# Virtual crystal and alloy disorder: limits and scaling

## Premises

The general results for a random alloy $\mathrm{A}_x\mathrm{B}_{1-x}$ rest on three premises.

1. The atoms occupy the $N$ sites $\mathbf R_j$ of a rigid Bravais lattice whose volume per site, $\Omega$, does not depend on $x$. Each site holds A with probability $x$, independently of the others.
2. Independent electrons move in a sum of local, spherical site potentials $v_A$ and $v_B$ that depend neither on composition nor on surroundings. Their difference is $\Delta v=v_A-v_B$.
3. Level shifts and rates are taken to second order in $\Delta v$, with $N\to\infty$.

The results for a metal rest on three more.

4. There is one electron per site, at zero temperature. The Bloch states are replaced by plane waves with the free-electron mass $m$, which is zeroth order in the periodic part of the potential.
5. Each site potential is an empty-core potential with linear Thomas–Fermi screening.
6. Transport follows the Boltzmann equation, with $k_F\ell\gg1$ for Fermi wave number $k_F$ and mean free path $\ell$.

Units are SI, $e>0$, and an overbar is an average over configurations.

## The average and the fluctuation

Let $c_j=1$ on an A site and $c_j=0$ on a B site, and put $\xi_j=c_j-x$. The potential splits as

$$V=\sum_j\bar v(\mathbf r-\mathbf R_j)+U,\qquad \bar v=xv_A+(1-x)v_B,\qquad U=\sum_j\xi_j\,\Delta v(\mathbf r-\mathbf R_j).$$

The first term is periodic and defines the **virtual crystal**, with Bloch states $|n\mathbf k\rangle$ and energies $E_{n\mathbf k}$. The variable $\xi_j$ equals $1-x$ with probability $x$ and $-x$ with probability $1-x$, so

$$\overline{\xi_j}=0,\qquad \overline{\xi_i\xi_j}=x(1-x)\,\delta_{ij},\qquad \overline{\xi_j^3}=x(1-x)(1-2x).$$

Because $\overline U=0$, the virtual crystal gives the averaged levels correctly through first order in $\Delta v$.

Define $D_{n'\mathbf k',n\mathbf k}=N\langle n'\mathbf k'|\Delta v(\mathbf r)|n\mathbf k\rangle$ for the site at the origin, with states normalised over the crystal. By Bloch's theorem site $j$ has the same element times $e^{i(\mathbf k-\mathbf k')\cdot\mathbf R_j}$. The cross terms between sites average to zero, leaving

$$\overline{|\langle n'\mathbf k'|U|n\mathbf k\rangle|^2}=\frac{x(1-x)}{N}\,|D_{n'\mathbf k',n\mathbf k}|^2 .$$

The second-order self-energy is therefore

$$\Sigma_{n\mathbf k}=\frac{x(1-x)}{N}\sum_{n'\mathbf k'}\frac{|D_{n'\mathbf k',n\mathbf k}|^2}{E_{n\mathbf k}-E_{n'\mathbf k'}+i0}=x(1-x)\,S_{n\mathbf k}-\frac{i\hbar}{2\tau_q}.\tag{1}$$

The real coefficient $S_{n\mathbf k}$ is the principal value of the sum and gives the level shift. The imaginary part gives the golden-rule lifetime $\tau_q$ of the Bloch state.

### Gap bowing

The virtual-crystal Hamiltonian is linear in $x$. A nondegenerate level thus has a term linear in $x$ and a term $x^2C_{n\mathbf k}$, with

$$C_{n\mathbf k}=\sum_{n'\ne n}\frac{|D_{n'\mathbf k,n\mathbf k}|^2}{E_{n\mathbf k}-E_{n'\mathbf k}}.$$

To second order in $\Delta v$, both $C$ and $S$ may be evaluated at any fixed composition. For the gap between an upper level $c$ and a lower level $v$, define the bowing $b$ by $E_g=xE_{g,A}+(1-x)E_{g,B}-b\,x(1-x)$. Since $x^2=x-x(1-x)$,

$$b=(C_c-C_v)+(S_v-S_c).$$

The first bracket belongs to the virtual crystal and the second to disorder. If $c$ is the lowest empty and $v$ the highest filled level of an insulator, the denominators in (1) fix the signs. Disorder coupling of $c$ to empty states and of $v$ to filled states raises $b$, while disorder coupling across the gap lowers it.

## The model metal and its dimensionless groups

Premise 4 gives $k_F^3=3\pi^2/\Omega$ and $E_F=\hbar^2k_F^2/2m$. Between plane waves differing by $\mathbf q$, the element $D$ is the form factor $\Delta v(q)=\Omega^{-1}\int\Delta v(r)\,e^{-i\mathbf q\cdot\mathbf r}\,\mathrm d^3r$.

An empty-core potential vanishes inside a radius $r_c$ and equals $-e^2/4\pi\varepsilon_0r$ outside. Its form factor is $-e^2\cos(qr_c)/\varepsilon_0\Omega q^2$. Division by the Thomas–Fermi dielectric function $1+\kappa^2/q^2$ gives

$$v(q)=-\frac23E_F\,\frac{\kappa^2\cos qr_c}{q^2+\kappa^2},\qquad \kappa^2=\frac{3e^2}{2\varepsilon_0\Omega E_F}=\frac{4k_F}{\pi a_0},$$

where $a_0$ is the Bohr radius. Label the species so that their core radii obey $r_A>r_B>0$.

The problem contains four lengths: $1/k_F$, $a_0$, $r_A$ and $r_B$. Besides $x$ there are thus three dimensionless groups, which measure screening, core size and core contrast:

$$\lambda=\frac{\kappa}{2k_F}=\frac1{\sqrt{\pi k_Fa_0}},\qquad s=k_F(r_A+r_B),\qquad d=k_F(r_A-r_B)<s.$$

Every energy is $E_F$ times a function of $(x,\lambda,s,d)$, and every resistivity is $\hbar/e^2k_F$ times such a function. With $y=q/2k_F$, the difference of the two cosines becomes a product:

$$|\Delta v|^2=\frac{16}{9}E_F^2\,w(y)\sin^2sy\,\sin^2dy,\qquad w(y)=\frac{\lambda^4}{(y^2+\lambda^2)^2}.\tag{2}$$

The difference vanishes at $q=0$ because the two ions carry the same charge.

## The Nordheim resistivity

Elastic scattering through an angle $\theta$ on the Fermi sphere has $y=\sin(\theta/2)$. The average over directions is $\int_0^1 2y\,\mathrm dy$, and the transport weight is $1-\cos\theta=2y^2$. The density of states per site and spin is $3/4E_F$. Inserting (2) in the golden rule gives the lifetime and the transport time $\tau$:

$$\frac\hbar{\tau_q}=\frac{16\pi}{3}E_F\,x(1-x)J_1,\qquad \frac\hbar\tau=\frac{32\pi}{3}E_F\,x(1-x)J_3,$$

$$J_n=\int_0^1y^n\,w\,\sin^2sy\,\sin^2dy\;\mathrm dy .$$

With $\rho=m\Omega/e^2\tau$ and $\ell=\hbar k_F\tau/m$, the residual resistivity and the mean free path are

$$\rho=16\pi^3\frac{\hbar}{e^2k_F}\,x(1-x)\,J_3,\qquad k_F\ell=\frac{3}{16\pi\,x(1-x)J_3}.\tag{3}$$

The factor $x(1-x)$ is Nordheim's rule. Since $w\le1$ and $\sin^2dy\le d^2y^2$, we have $J_3\le d^2/6$. Hence $k_F\ell\ge9/(2\pi d^2)$ at every composition, and $d\ll1$ is sufficient for the condition in premise 6.

## Limits of the resistivity

The expansions use the moments $W_n=\int_0^1y^nw\,\mathrm dy$, among them

$$W_3=\frac{\lambda^4}{2}\left[\ln\left(1+\frac1{\lambda^2}\right)-\frac1{1+\lambda^2}\right].$$

For small arguments we use $\sin^2z=z^2-z^4/3+O(z^6)$. For large arguments we use

$$4\sin^2sy\,\sin^2dy=1-\cos2sy-\cos2dy+\tfrac12\cos2(s+d)y+\tfrac12\cos2(s-d)y\tag{4}$$

together with integration by parts, which for a smooth function $g$ gives

$$\int_0^1g\cos py\;\mathrm dy=g(1)\frac{\sin p}{p}+O(p^{-2}).\tag{5}$$

A crossover in $d$, $s$ or $\lambda$ is defined as the point where the leading terms of the two limits are equal.

### Composition

Equation (3) reads $\rho=4\rho_{\max}x(1-x)$, with its maximum at $x=1/2$. For small $x$ it is linear, with relative correction $-x$, and the same holds for small $1-x$.

Suppose a second scattering channel adds a resistivity $\rho_0$ that does not depend on $x$. For $u=\rho_0/\rho_{\max}<1$, alloy scattering is the larger contribution between $x_\times$ and $1-x_\times$, where

$$x_\times=\tfrac12\left(1-\sqrt{1-u}\right)=\frac u4+\frac{u^2}{16}+O(u^3).$$

For $u>1$ there is no such range.

The third-order self-energy contains three factors $\xi$, whose average vanishes unless all three belong to one site. It is therefore proportional to $x(1-x)(1-2x)$. It vanishes at $x=1/2$, but for $x\to0$ it is linear in $x$, like the second-order term. Dilution does not reduce their ratio to zero, so premise 3 is a condition on $\Delta v$ even in a dilute alloy.

### Core contrast

For $d\ll1$, expanding $\sin^2dy$ gives

$$J_3=d^2M_5\left[1-\frac{d^2}{3}\frac{M_7}{M_5}+O(d^4)\right],\qquad M_n=\int_0^1y^nw\sin^2sy\;\mathrm dy.\tag{6}$$

The resistivity grows as $(r_A-r_B)^2$. Because $M_7<M_5$, the relative size of the first correction is below $d^2/3$.

For $s\gg d\gg1$, equations (4) and (5) give

$$J_3=\frac{W_3}{4}-w(1)\,\frac{\sin2d}{8d}+O(d^{-2},s^{-1}).$$

The resistivity saturates, because the cross term between the two form factors oscillates and averages out. For large $s$, $M_5\to W_5/2$, and the two limits meet at

$$d_\times=\sqrt{\frac{W_3}{2W_5}}.$$

### Core size

For $s\ll1$, which implies $d\ll1$, both sines are expanded:

$$J_3=s^2d^2\left[W_7-\frac{s^2+d^2}{3}W_9+O(s^4)\right].\tag{7}$$

Since $sd=k_F^2(r_A^2-r_B^2)$, small cores scatter as $(r_A^2-r_B^2)^2$.

For $s\gg1$ with $d\ll1$, equation (6) applies with

$$M_5=\frac{W_5}{2}-w(1)\,\frac{\sin2s}{4s}+O(s^{-2}).$$

The leading term no longer depends on core size. The oscillating correction comes from the end point $y=1$, which is backscattering. Equating $s^2W_7$ with $W_5/2$ gives

$$s_\times=\sqrt{\frac{W_5}{2W_7}}.$$

The larger core fits inside a sphere of volume $\Omega$ when $s+d<2(9\pi/4)^{1/3}$, a bound equal to 3.84. The limits $s\gg1$ and $d\gg1$ thus describe overlapping cores within the model.

### Screening

Define $P_n=\int_0^1y^n\sin^2sy\,\sin^2dy\;\mathrm dy$, which converges for $n>-5$. For strong screening, $\lambda\gg1$, we have $w=1-2y^2/\lambda^2+O(\lambda^{-4})$ and

$$J_3=P_3-\frac{2P_5}{\lambda^2}+O(\lambda^{-4}).$$

The strength of the potential is then set by $E_F$, and $a_0$ drops out of the leading term.

For weak screening, $\lambda\ll1$, put $t=\lambda^2/y^2$ and use

$$w=\frac{\lambda^4}{y^4}\left[1-2t+\frac{t^2(3+2t)}{(1+t)^2}\right].$$

The last term in the bracket is at most $3t^2/(1+t)$, and the product of squared sines is at most $s^2d^2y^4$. Its contribution to $J_3/\lambda^4$ is therefore at most $\tfrac32s^2d^2\lambda^4\ln(1+\lambda^{-2})$, so

$$J_3=\lambda^4\left[P_{-1}-2\lambda^2P_{-3}+O(\lambda^4\ln\lambda)\right].$$

At fixed $s$ and $d$ the leading term has no Coulomb logarithm, because the Coulomb tails of A and B cancel in $\Delta v$. The two limits meet at

$$\lambda_\times=\left(\frac{P_3}{P_{-1}}\right)^{1/4}<1.$$

Since $w$ is smaller than both $1$ and $\lambda^4/y^4$, each leading term is an upper bound on $J_3$.

### Density

Changing $\Omega$ at fixed radii moves all three groups together: $\lambda\propto k_F^{-1/2}$ and $s,d\propto k_F$. They pass through unity at

$$\Omega_\lambda=3\pi^5a_0^3,\qquad \Omega_s=3\pi^2(r_A+r_B)^3,\qquad \Omega_d=3\pi^2(r_A-r_B)^3.$$

When $\Omega$ is far above all three, (7) applies with $W_7=\tfrac18-\tfrac1{5\lambda^2}+O(\lambda^{-4})$, and

$$\rho=2\pi^3\frac{\hbar}{e^2}\,x(1-x)\,k_F^3\,(r_A^2-r_B^2)^2\left[1-\frac{8\pi}{5}k_Fa_0+O(k_F^2)\right].$$

In this limit $J_1\to s^2d^2/6$ and $J_3\to s^2d^2/8$, so $\tau/\tau_q=J_1/2J_3\to2/3$. The ratio is below one because (2) then favours large angles.

In the limit $\Omega\to0$ at fixed radii, $\lambda\to0$ while the frequencies in (4), namely $2s$, $2d$, $4k_Fr_A$ and $4k_Fr_B$, all grow as $k_F$. The function $y^3w$ has a single maximum, of order $\lambda^3$. One integration by parts then bounds each cosine term of (4), with frequency $p$, by a quantity of order $\lambda^4/(\lambda p)$. Each product $\lambda p$ grows as $k_F^{1/2}$, and all are large once $\kappa(r_A-r_B)\gg1$ and $\kappa r_B\gg1$. The constant term $W_3/4$ then dominates:

$$\rho=2\pi\frac{\hbar}{e^2}\,x(1-x)\,\frac{\ln(\pi k_Fa_0)-1+O(k_F^{-1/2})}{k_F^3a_0^2}.$$

The resistivity is proportional to the electron density at low density and falls as its logarithm divided by the density at high density. It therefore has a maximum in between.

## Limits of the level shift

At the band bottom, $k=0$, no state of lower energy exists, so (1) is real and negative. Replacing $N^{-1}\sum_{\mathbf k'}$ by $\Omega\int\mathrm d^3q/(2\pi)^3$ gives the disorder shift

$$\Sigma_0=-\frac{16}{3}E_F\,x(1-x)\,K,\qquad K=\int_0^\infty w\,\sin^2sy\,\sin^2dy\;\mathrm dy.$$

The double pole of $w$ at $y=i\lambda$ gives $\int_0^\infty w\cos py\,\mathrm dy=\tfrac{\pi\lambda}{4}\phi(\lambda p)$ for $p\ge0$, where $\phi(z)=(1+z)e^{-z}$. With (4),

$$K=\frac{\pi\lambda}{16}\left[1-\phi(\sigma)-\phi(\eta)+\tfrac12\phi(\sigma+\eta)+\tfrac12\phi(\sigma-\eta)\right],\tag{8}$$

where $\sigma=2\lambda s=\kappa(r_A+r_B)$ and $\eta=2\lambda d=\kappa(r_A-r_B)$. The regimes of the shift are thus set by the radii in units of the screening length $1/\kappa$.

**Small contrast.** From $\phi=1-z^2/2+z^3/3-z^4/8+\dots$ and $\phi''=(z-1)e^{-z}$,

$$K=\frac{\pi\lambda}{32}\,\eta^2\left[1+(\sigma-1)e^{-\sigma}-\frac23\eta+O(\eta^2)\right].\tag{9}$$

The relative correction is of first order in the contrast, whereas in (6) it is of second order. The integral $K$ extends to infinite $y$, where the $d^4y^4$ term of $\sin^2dy$ would make it diverge, so the term-by-term expansion used for $J_3$ stops after its first term.

**Small cores.** For $\sigma\ll1$ the quadratic terms in (8) cancel, leaving

$$K=\frac{\pi\lambda}{16}\,\eta^2\left[\sigma-\frac\eta3-\frac34\sigma^2+O(\sigma^3)\right].$$

When both radii shrink by a common factor, the shift falls as the third power of that factor and the resistivity, by (7), as the fourth.

**Large cores.** For $\sigma-\eta\to\infty$, $K\to\tfrac{\pi\lambda}{16}[1-\phi(\eta)]$. The bracket starts as $\eta^2/2$ and saturates at 1, with correction $-(1+\eta)e^{-\eta}$. The two leading terms cross at $\eta_\times=\sqrt2$.

## Numbers for two model alloys

Set I is a model of K–Rb, with A standing for Rb and B for K. Set II is a denser model alloy for a metal line on a chip. The volumes and core radii below are assumed parameters, as is a background resistivity $\rho_0$ of 2 × 10⁻⁷ Ω cm for both sets. All results belong to the models.

| Quantity | Set I (K–Rb model) | Set II (metal line) |
|---|---|---|
| $\Omega$, assumed (Å³) | 80 | 12 |
| $r_A$, assumed (Å) | 1.3 | 0.6 |
| $r_B$, assumed (Å) | 1.2 | 0.5 |
| $k_F$ (nm⁻¹) | 7.18 | 13.5 |
| $E_F$ (eV) | 1.96 | 6.96 |
| $d$ | 0.0718 | 0.135 |
| $d_\times$ | 0.930 | 0.967 |
| $s$ | 1.79 | 1.49 |
| $s_\times$ | 0.850 | 0.867 |
| $\lambda$ | 0.915 | 0.667 |
| $\lambda_\times$ | 0.802 | 0.816 |
| $\eta$ | 0.131 | 0.180 |
| $J_3$ | 2.35 × 10⁻⁴ | 3.88 × 10⁻⁴ |
| $K$ | 0.00156 | 0.00218 |

Equations (3) and (8) give the following values, at $x$ = 0.5 unless stated otherwise.

| Quantity | Set I | Set II |
|---|---|---|
| $\rho_{\max}$ (Ω cm) | 1.67 × 10⁻⁶ | 1.46 × 10⁻⁶ |
| $\rho$ at $x$ = 0.01 (Ω cm) | 6.60 × 10⁻⁸ | 5.80 × 10⁻⁸ |
| $x_\times$ | 0.0310 | 0.0354 |
| $\ell$ (nm) | 142 | 45.5 |
| $k_F\ell$ | 1020 | 615 |
| $\tau/\tau_q$ | 0.795 | 0.805 |
| $\hbar/\tau_q$ (meV) | 3.07 | 18.2 |
| $\Sigma_0$ (meV) | −4.07 | −20.2 |

Both sets have $k_F\ell>100$, consistent with premise 6.

**Both sets have small contrast**, with $d<d_\times$ and $\eta<\eta_\times$. The leading term of (6) exceeds $J_3$ by 0.12 % in set I and by 0.43 % in set II. The leading term of (9) exceeds $K$ by 8.3 % and 11 %, more than ten times as much in each case. Doubling $r_A-r_B$ at fixed $r_A+r_B$ multiplies the resistivity of the K–Rb model by 3.99.

**Both sets lie above the core-size crossover.** The small-core term $s^2d^2W_7$ overestimates $J_3$ by a factor of 2.40 in set I and 1.78 in set II.

The resistivity overshoots its large-core limit and then oscillates about it with decreasing amplitude, as the plot of (3) against $s$ shows for $x$ = 0.5 and the values $\lambda$ = 0.915 and $d$ = 0.0718 of set I. The second curve uses the leading terms of $J_3$, namely $s^2d^2W_7$ below $s_\times$ and $d^2W_5/2$ above it. The K–Rb model lies near the first maximum, at 1.9 times the large-core limit, and the cores overlap beyond $s$ = 3.77, before the oscillation has died out.

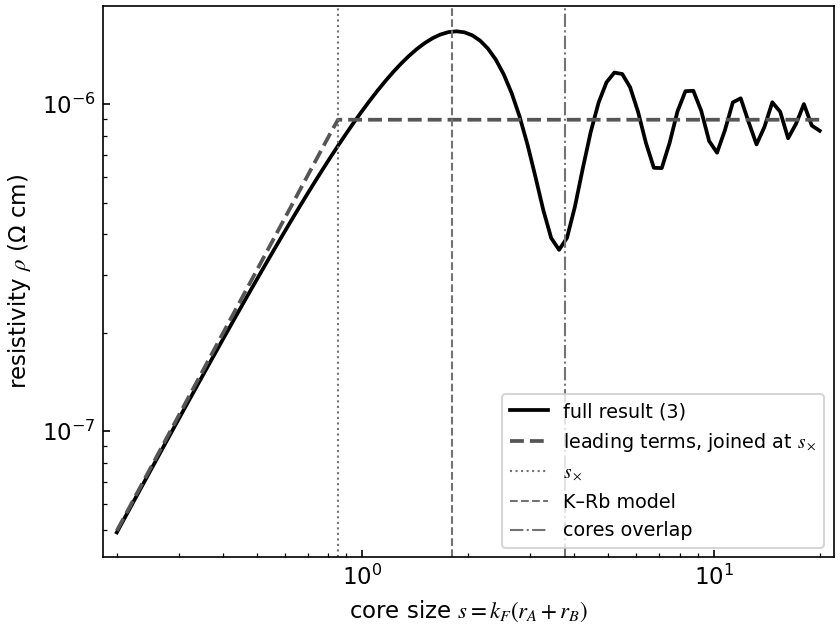

**Both sets lie near the screening crossover**, set I above it and set II below it, each within a factor of 3/2. For the K–Rb model the strong-screening term $P_3$ is 3.48 times $J_3$, and the weak-screening term $\lambda^4P_{-1}$ is 5.91 times $J_3$.

For the K–Rb model the three density scales are $\Omega_d$ = 0.030 Å³, $\Omega_\lambda$ = 136 Å³ and $\Omega_s$ = 463 Å³. Its volume lies above the first and below the other two, so neither density limit applies. Expanding in the contrast while keeping the full dependence on $s$ and $\lambda$ gives

$$\rho\simeq16\pi^3\frac{\hbar k_F}{e^2}\,x(1-x)\,(r_A-r_B)^2\,M_5(\lambda,s),$$

with $M_5$ = 0.0456. For the K–Rb model this is $x(1-x)$ times 6.68 × 10⁻⁶ Ω cm.